\section*{Optimal tier count for random-pair wirelength}

\textbf{Premises.}
\begin{itemize}
\item A square circuit of side $L$ is divided into $N$ equal square tiers, stacked in register with spacing $h$. Total area is conserved, so each tier has side $a=L/\sqrt N$.
\item Both ends of a connection are placed independently and uniformly over the total area. They may share a tier.
\item Length means Manhattan distance: two in-plane separations plus $h$ times the tier separation.
\item Vertical connections take no area.
\item $N$ is treated as continuous for the minimisation, then restored to an integer.
\end{itemize}

\textbf{Setting.} $L=10$ mm, $h=0.05$ mm, hence $L/h=200$.

\textbf{In-plane part.} Along one axis,
\begin{equation}
\langle|x-x'|\rangle=\frac{2}{a^2}\int_0^a dx\int_0^x (x-x')\,dx'=\frac a3 .
\label{eq:axis}
\end{equation}
Two axes give $2a/3=2L/(3\sqrt N)$.

\subsection*{Wrong attempt: the answer below is false}

``The other end of a connection lies, on average, half the stack away. The mean tier separation is therefore
\begin{equation}
\langle|i-j|\rangle=\frac N2 \qquad\mbox{(wrong)}.
\label{eq:slip}
\end{equation}
The mean length becomes
\begin{equation}
D_{\rm w}(N)=\frac{2L}{3\sqrt N}+\frac{hN}{2}\qquad\mbox{(wrong)}.
\label{eq:wronglength}
\end{equation}
Setting the derivative to zero,
\begin{equation}
-\frac{L}{3N^{3/2}}+\frac h2=0
\quad\Rightarrow\quad
N_{\rm w}=\left(\frac{2L}{3h}\right)^{2/3}\qquad\mbox{(wrong)}.
\end{equation}
Here $N_{\rm w}=26.1$. The better neighbouring integer is 26 tiers, with mean length 1.957 mm.''

\subsection*{Symptom}

Choose $h$ so that the stack height $Nh$ equals the tier side $a$, and let $N$ be large. The tier heights then fill the length $a$ uniformly, just as the in-plane coordinates do. All three mean separations must agree. The attempt gives $a/3$, $a/3$ and $a/2$.

\subsection*{Faulty line}

Equation (\ref{eq:slip}). Pin one end to the bottom tier and let the other roam:
\begin{equation}
\frac1N\sum_{j=1}^{N}(j-1)=\frac{N-1}{2},
\end{equation}
which approaches $N/2$ in ratio for large $N$. The attempt thus averages over one end, while the premises require an average over both.

\subsection*{Mended derivation}

Of the $N^2$ ordered tier pairs, $2(N-k)$ have separation $k\ge1$. Hence
\begin{equation}
\langle|i-j|\rangle=\frac1{N^2}\sum_{k=1}^{N-1}2k(N-k)=\frac{N^2-1}{3N}.
\label{eq:sep}
\end{equation}
For large $N$ this tends to $N/3$ in ratio, which removes the symptom. The mean length is
\begin{equation}
D(N)=\frac{2L}{3\sqrt N}+\frac{h(N^2-1)}{3N}.
\label{eq:length}
\end{equation}
Differentiate:
\begin{equation}
D'(N)=\frac{h}{3N^{3/2}}\left(N^{3/2}+N^{-1/2}-\frac Lh\right).
\label{eq:slope}
\end{equation}
For $N\ge1$ the sum $N^{3/2}+N^{-1/2}$ rises steadily from 2 without bound. So for $L>2h$ the slope changes sign once, from negative to positive, at a single minimum $N_*$. Since $0<N_*^{-1/2}<1$,
\begin{equation}
\frac Lh-1<N_*^{3/2}<\frac Lh .
\end{equation}
For $L\gg h$ this gives
\begin{equation}
N_*\simeq\left(\frac Lh\right)^{2/3}.
\label{eq:opt}
\end{equation}
Insert (\ref{eq:opt}) in (\ref{eq:length}). The part $-h/(3N)$ is smaller than $hN/3$ by the factor $1/N^2$ and drops out at leading order:
\begin{equation}
D_{\min}\simeq\frac23(L^2h)^{1/3}+\frac13(L^2h)^{1/3}=(L^2h)^{1/3}.
\end{equation}

\textbf{Numbers.} Formula (\ref{eq:opt}) gives 34.2, and $(L^2h)^{1/3}=1.710$ mm. Because the slope changes sign once, the best integer is a neighbour of $N_*$. Comparing both in (\ref{eq:length}) selects 34 tiers, with mean length 1.710 mm.

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lcc}
 & wrong plan & mended plan\\ \hline
tiers & 26 & 34\\
length stated by the plan (mm) & 1.957 & 1.710\\
length from (\ref{eq:length}) (mm) & 1.740 & 1.710
\end{tabular}
\end{center}

\begin{itemize}
\item Tier count: too low by 8, or 23.5\,\% of the mended count.
\item Stated minimum length: too high by 14.5\,\%.
\item Cost of building the wrong plan: mean length 1.8\,\% above the minimum.
\end{itemize}

The cost is smaller than the error in the stated length: $D$ has zero slope at $N_*$, whereas the stated length also carries the wrong vertical term.

The mended curve $D(N)$ is nearly flat between the two marked tier counts, 26 and 34, while the wrong curve $D_{\rm w}(N)$ lies above it throughout and has its minimum at fewer tiers. Both mean lengths are plotted against $N$, treated as continuous, with $L=10$ mm and $h=0.05$ mm held fixed.

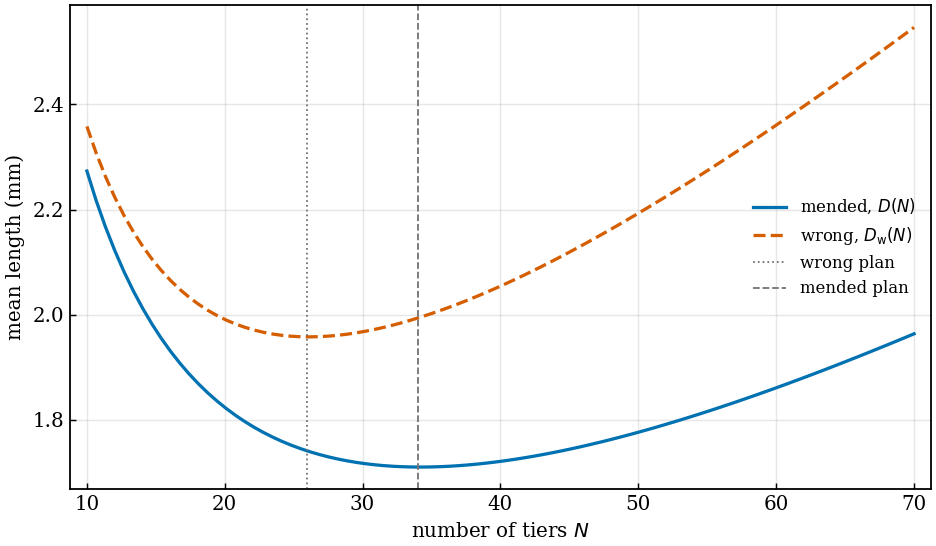

At leading order for $L\gg h$ the slip multiplies the optimal tier count by $(2/3)^{2/3}$ and the stated minimum length by $(3/2)^{1/3}$, whatever the value of $L/h$.